# Measured and theoretical contrast in an absorbing resist

A contrast curve plots the resist thickness left after development against the logarithm of dose. Its slope at clearing is the measured contrast $\gamma_{\text{meas}}$. The exponent that links dissolution rate to local dose is the theoretical contrast $\gamma$. For a resist of thickness $d$ and absorption coefficient $\alpha$, the two are related by

$$\gamma_{\text{meas}}=\frac{1-e^{-\gamma\alpha d}}{\alpha d},$$

so that $\gamma_{\text{meas}}<\gamma$ and $\gamma_{\text{meas}}<1/(\alpha d)$. This page derives the relation, explains the loss of contrast as a ratio of two dissolution rates, and shows how to recover $\gamma$ from a measured slope.

## Premises and conventions

The derivation rests on these premises:

1. **Geometry.** The resist is positive tone, so more dose means faster dissolution. The exposed area is uniform and wide, and development proceeds straight down. Depth $z$ is counted from the original top surface, $z=0$, to the substrate, $z=d$.
2. **Absorption.** Light passes down through the film once. The coefficient $\alpha>0$ is the same at every depth and does not change during exposure.
3. **Dissolution.** The rate at each depth is set by the local dose through a power law with constant exponent $\gamma>0$.
4. **Development.** Every dose is developed for the same time $t$, and dissolution starts at once. The film loses no thickness by any other route.

The symbol $E$ stands for the dose just below the top surface, divided by a fixed reference dose. It is therefore a pure number. The prefactor $r_0$ is the dissolution rate at the reference dose and has the unit of a speed.

The choice of reference does not affect the contrast. If every $E$ is multiplied by a constant $k$, then $\ln E$ shifts by $\ln k$ and $r_0$ is replaced by $r_0k^{-\gamma}$. Neither change alters a slope against $\ln E$. For the same reason, the incident dose may replace the dose below the surface, provided that their ratio does not depend on dose.

Two further conventions concern the slope:

- The normalised thickness $T$ is the remaining thickness divided by $d$. It falls with dose, so $\gamma_{\text{meas}}$ is defined as *minus* its slope, which makes it positive.
- The dose axis is the natural logarithm. Since $\ln E=\ln 10\,\log_{10}E$, a slope taken against $\log_{10}E$ is larger by the factor $\ln 10$ and must be divided by it before the formulas below are used. The exponent $\gamma=d\ln r/d\ln E$ needs no such care, because a change of base cancels between its numerator and denominator.

## Step 1: the dissolution rate at depth $z$

By premise 2, a thin layer $dz$ removes the fraction $\alpha\,dz$ of the light that reaches it. The local dose $E_{\text{loc}}$ thus obeys

$$\frac{dE_{\text{loc}}}{dz}=-\alpha E_{\text{loc}},\qquad E_{\text{loc}}(0)=E,$$

which has the solution $E_{\text{loc}}(z)=E\,e^{-\alpha z}$. Inserting this in the power law of premise 3 gives

$$r(z)=r_0\left(E\,e^{-\alpha z}\right)^{\gamma}=r_0E^{\gamma}e^{-\alpha\gamma z}.$$

The dose falls with depth at the rate $\alpha$ in the exponent, while the dissolution rate falls at the larger or smaller rate $\alpha\gamma$, according to whether $\gamma$ is above or below 1. Between top and bottom the dissolution rate drops by the factor $e^{-x}$, where

$$x=\gamma\alpha d.$$

This dimensionless number sets the ratio $\gamma_{\text{meas}}/\gamma$, as Step 5 shows.

## Step 2: the depth removed in time $t$

Let $z(t)$ be the position of the resist surface during development. It moves down with the local dissolution rate:

$$\frac{dz}{dt}=r_0E^{\gamma}e^{-\alpha\gamma z},\qquad z(0)=0.$$

The variables separate. Multiplying by $e^{\alpha\gamma z}$ and integrating from the start of development gives

$$\int_0^{z}e^{\alpha\gamma z'}\,dz'=\int_0^t r_0E^{\gamma}\,dt'.$$

The left side is an elementary integral, and the integrand on the right is constant, so

$$\frac{e^{\alpha\gamma z}-1}{\alpha\gamma}=r_0E^{\gamma}t.$$

Solving for $z$,

$$z=\frac{1}{\alpha\gamma}\ln\left(1+u\right),\qquad u=\alpha\gamma r_0E^{\gamma}t.$$

This holds as long as $z\le d$. Once the surface reaches the substrate, no resist is left to dissolve.

## Step 3: the contrast curve and the dose to clear

The dose to clear, $E_0$, is the dose at which the surface arrives at $z=d$ exactly at the end of development. Setting $z=d$ in the last result gives

$$1+u_0=e^{x},\qquad u_0=\alpha\gamma r_0E_0^{\gamma}t,$$

and therefore

$$E_0=\left(\frac{e^{x}-1}{\alpha\gamma r_0t}\right)^{1/\gamma}.$$

Since $u$ is proportional to $E^\gamma$, it can be written as $u=u_0(E/E_0)^\gamma=(e^{x}-1)(E/E_0)^\gamma$. The contrast curve follows:

$$T(E)=1-\frac{z}{d}=1-\frac1x\ln\left[1+(e^{x}-1)\left(\frac{E}{E_0}\right)^{\gamma}\right]\quad\text{for }E\le E_0,$$

and $T=0$ for $E\ge E_0$. The product $r_0t$ has dropped out of the shape of the curve and enters through $E_0$. A longer development time shifts the curve to lower dose but leaves its form against $\ln E$ unchanged.

The curve has a corner at $E_0$. The slope "at clearing" means the slope reached as $E$ approaches $E_0$ from below.

## Step 4: the slope at clearing

Because $u\propto E^{\gamma}$, its logarithmic derivative is simple:

$$\frac{du}{d\ln E}=\gamma u.$$

The chain rule applied to the depth removed then gives

$$\frac{dz}{d\ln E}=\frac{1}{\alpha\gamma}\,\frac{1}{1+u}\,\gamma u=\frac1\alpha\,\frac{u}{1+u}.$$

The factor $\gamma$ cancels, so the exponent survives through $u$. Dividing by $d$ yields the steepness of the contrast curve at any dose up to clearing:

$$S(E)=-\frac{dT}{d\ln E}=\frac{1}{\alpha d}\,\frac{u}{1+u}=\frac{1}{\alpha d}\left(1-\frac{1}{1+u}\right).$$

At clearing, $1+u_0=e^{x}$. Hence

$$\boxed{\gamma_{\text{meas}}=S(E_0)=\frac{1-e^{-\gamma\alpha d}}{\alpha d}}$$

The result contains neither $r_0$ nor $t$.

## Step 5: the bounds

Write the result as $\gamma_{\text{meas}}=\gamma f(x)$ with

$$f(x)=\frac{1-e^{-x}}{x}=\int_0^1e^{-xs}\,ds.$$

For $x>0$ the integrand is below 1 at every $s>0$, so $f(x)<1$ and

$$\gamma_{\text{meas}}<\gamma.$$

In the boxed formula, $e^{-x}>0$ makes the numerator smaller than 1, so

$$\gamma_{\text{meas}}<\frac{1}{\alpha d}.$$

A lower bound follows from $e^{x}>1+x$, which holds for $x>0$ because $e^x-1=\int_0^xe^s\,ds>x$. Taking reciprocals gives $1-e^{-x}>x/(1+x)$, and division by $\alpha d$ gives

$$\gamma_{\text{meas}}>\frac{\gamma}{1+\gamma\alpha d}.$$

The three inequalities are easiest to remember as reciprocals:

$$\max\left(\frac1\gamma,\ \alpha d\right)<\frac{1}{\gamma_{\text{meas}}}<\frac1\gamma+\alpha d.$$

The chemistry contributes $1/\gamma$ and the absorption contributes $\alpha d$. The reciprocal of the measured contrast is more than the larger contribution and less than their sum.

The integral form of $f$ also shows how the result moves with absorption. Its integrand decreases as $x$ grows, so at fixed $\gamma$ a larger $\alpha d$ lowers the measured contrast. At fixed $\alpha d$, differentiation of the boxed formula gives $\partial\gamma_{\text{meas}}/\partial\gamma=e^{-x}>0$. A larger exponent still helps, but each further increase helps less.

## Step 6: the loss of contrast as a rate ratio

A second derivation shows where the contrast goes. Write the dissolution rate as $r(z,E)=E^{\gamma}\varphi(z)$, where $\varphi$ is positive and continuous. The present model has $\varphi=r_0e^{-\alpha\gamma z}$. The time needed to reach depth $z$ is the sum of the times spent in each layer:

$$t=\int_0^z\frac{dz'}{r(z',E)}=E^{-\gamma}\int_0^z\frac{dz'}{\varphi(z')}.$$

Now change $\ln E$ while $t$ stays fixed. The prefactor $E^{-\gamma}$ contributes $-\gamma t$, and the moving upper limit contributes $1/r(z,E)$ times the change of $z$:

$$0=-\gamma t+\frac{1}{r(z,E)}\frac{dz}{d\ln E}\quad\Rightarrow\quad\frac{dz}{d\ln E}=\gamma\,r(z,E)\,t.$$

Dividing by $d$ at clearing gives

$$\gamma_{\text{meas}}=\gamma\,\frac{r(d,E_0)}{d/t}.$$

The denominator $d/t$ is the mean dissolution rate through the film. In words, **the measured contrast is the theoretical contrast times the ratio of the bottom rate to the mean rate.**

The reason is visible in the derivation. A small increase in dose saves a fixed fraction of the development time, namely $\gamma\,d\ln E$. The saved time is spent at the bottom of the film, where an absorbing resist dissolves most slowly. It therefore removes less resist than it would at the mean rate.

For the exponential profile, Step 3 gives $r_0E_0^\gamma t=(e^x-1)/(\alpha\gamma)$. The bottom rate times the development time is then

$$r(d,E_0)\,t=r_0E_0^\gamma t\,e^{-x}=\frac{1-e^{-x}}{\alpha\gamma},$$

and multiplication by $\gamma/d$ returns the boxed formula.

## Step 7: the two limits

**Weak absorption.** Let $\alpha d\to0$ at fixed $\gamma$. Then $x\to0$, $f(x)\to1$ and $\gamma_{\text{meas}}\to\gamma$. The rate becomes uniform through the film, so the bottom rate equals the mean rate.

**Large exponent.** Let $\gamma\to\infty$ at fixed $\alpha d$. Then $e^{-x}\to0$ and $\gamma_{\text{meas}}\to1/(\alpha d)$. To see what this limit means, keep $r_0t$ fixed and take $E^\gamma$ out of the logarithm in Step 2:

$$z=\frac{\ln E}{\alpha}+\frac{1}{\alpha\gamma}\ln\left(E^{-\gamma}+\alpha\gamma r_0t\right).$$

For $E>1$ the second term vanishes as $\gamma\to\infty$, because the logarithm of $\gamma$ grows more slowly than $\gamma$. What remains is $z=(\ln E)/\alpha$, the depth at which the local dose $Ee^{-\alpha z}$ has fallen to the reference dose. For $E<1$, $u\to0$ and no resist is removed.

The resist has become a threshold detector. Its contrast curve is a straight line in $\ln E$, and the width of that line, $\alpha d$, is the logarithm of the dose ratio between top and bottom.

## Step 8: recovering $\gamma$ from a measurement

**With known absorption.** Solving the boxed formula for the exponent gives

$$\gamma=-\frac{\ln(1-\alpha d\,\gamma_{\text{meas}})}{\alpha d}.$$

The logarithm exists because $\gamma_{\text{meas}}<1/(\alpha d)$. A reading at or above this bound contradicts the premises or comes from an error in the inputs, such as a slope taken against $\log_{10}E$ and left unconverted.

The inversion magnifies errors in the slope. At fixed $\alpha d$,

$$\frac{d\gamma}{d\gamma_{\text{meas}}}=\frac{1}{1-\alpha d\,\gamma_{\text{meas}}}=e^{x}.$$

A small relative error in $\gamma_{\text{meas}}$ thus becomes a relative error in $\gamma$ that is larger by the factor

$$A=e^x\,\frac{\gamma_{\text{meas}}}{\gamma}=\frac{e^{x}-1}{x}>1.$$

**With unknown absorption.** Measure two films of thickness $d$ and $2d$ that share the same $\alpha$ and $\gamma$. Let $\rho$ be the measured contrast of the thicker film divided by that of the thinner one. The boxed formula gives

$$\rho=\frac{1-e^{-2x}}{2(1-e^{-x})}=\frac{1+e^{-x}}{2},$$

where $1-e^{-2x}=(1-e^{-x})(1+e^{-x})$ was used. Thus $e^{-x}=2\rho-1$ and $1-e^{-x}=2(1-\rho)$. With $\gamma_{\text{meas}}$ denoting the value for the thinner film, both parameters follow:

$$\alpha=\frac{2(1-\rho)}{\gamma_{\text{meas}}\,d},\qquad\gamma=-\gamma_{\text{meas}}\,\frac{\ln(2\rho-1)}{2(1-\rho)}.$$

The two films may be developed for different times, since $t$ does not enter either contrast.

## Step 9: reading the slope from two points

Suppose the slope is estimated from a straight line between two points of the curve: the clearing point, and the dose $E_\tau$ at which a fraction $\tau$ of the film remains, with $0<\tau<1$. At $E_\tau$ the depth removed is $(1-\tau)d$, so Step 2 gives $1+u=e^{(1-\tau)x}$. Since $u\propto E^\gamma$,

$$\ln\frac{E_0}{E_\tau}=\frac1\gamma\ln\frac{e^{x}-1}{e^{(1-\tau)x}-1}.$$

The thickness falls by $\tau$ over this interval, so the two-point slope is

$$\gamma_\tau=\frac{\tau}{\ln(E_0/E_\tau)}=\gamma\tau\left[\ln\frac{e^{x}-1}{e^{(1-\tau)x}-1}\right]^{-1}.$$

This is the average of $S$ over the interval in $\ln E$. Step 4 shows that $S$ rises with $u$ and hence with dose, so it is largest at clearing. The average is smaller than the end value:

$$\gamma_\tau<\gamma_{\text{meas}}.$$

A two-point slope inserted in the inversion formula of Step 8 therefore gives too small a $\gamma$.

## Numerical illustration: a thin EUV resist

Consider a model EUV resist of thickness $d$ = 35 nm with absorption coefficient $\alpha$ = 0.005 nm⁻¹. Three further parameters are assumed: the exponent $\gamma$ = 6, the rate at the reference dose $r_0$ = 1 nm/s, and the development time $t$ = 30 s. The results describe this model.

**Absorption.** The optical thickness is $\alpha d$ = 0.175, and $x=\gamma\alpha d$ = 1.05. From top to bottom, the dose falls to 0.839 of its surface value, while the dissolution rate falls to 0.350 of its surface value.

**Measured contrast.** The boxed formula gives

$\gamma_{\text{meas}}$ = (1 − 0.350) / 0.175 = 3.71.

Against $\log_{10}E$ the same slope would read 8.55.

**Comparison with the bounds.**

| Quantity | Value |
|---|---|
| Lower bound $\gamma/(1+\gamma\alpha d)$ | 2.93 |
| Measured contrast $\gamma_{\text{meas}}$ | 3.71 |
| Absorption bound $1/(\alpha d)$ | 5.71 |
| Theoretical contrast $\gamma$ | 6 |

Here the absorption bound is the tighter of the two upper bounds, and the measured contrast lies below both.

The theoretical contrast $\gamma$ is varied in the plot at the fixed optical thickness $\alpha d$ = 0.175, with $\gamma_{\text{meas}}$ drawn between its lower bound and the smaller of its two upper bounds. The measured contrast follows $\gamma$ while the exponent is small and levels off towards $1/(\alpha d)$ when it is large. It falls furthest below the upper bound at the corner, where $\gamma=1/(\alpha d)$ = 5.71, close to the exponent of the model resist.

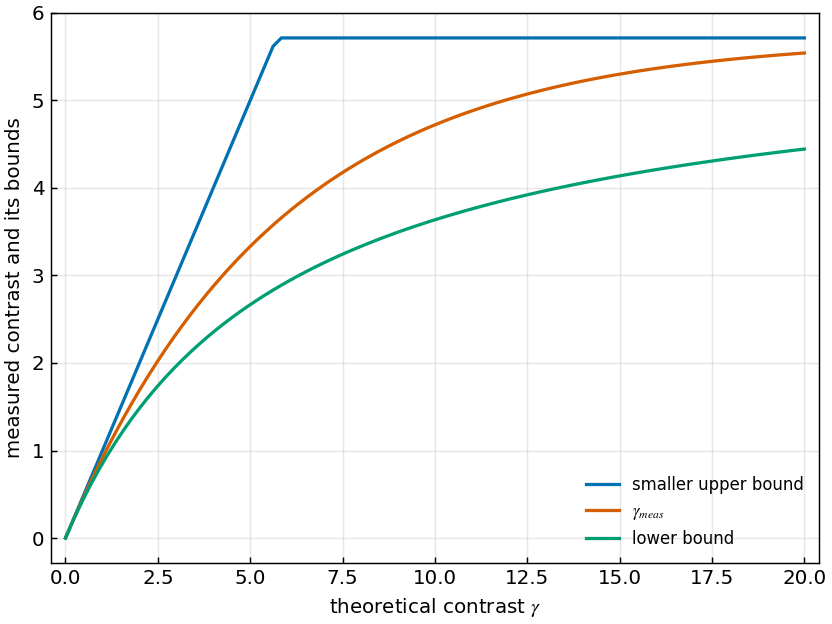

**Rate ratio.** The dose to clear is $E_0$ = 1.13 times the reference dose. At this dose the bottom of the film dissolves at 0.722 nm/s, while the mean rate $d/t$ is 1.17 nm/s. Their ratio, 0.619, multiplied by $\gamma$ gives 3.71, in agreement with the boxed formula.

**Reading the curve.** A line drawn from the point where a fraction $\tau$ = 0.2 of the film remains to the clearing point has the slope 3.48, which is below the slope at clearing. When the slope at clearing is used to recover $\gamma$, a small relative error in it is multiplied by $A$ = 1.77.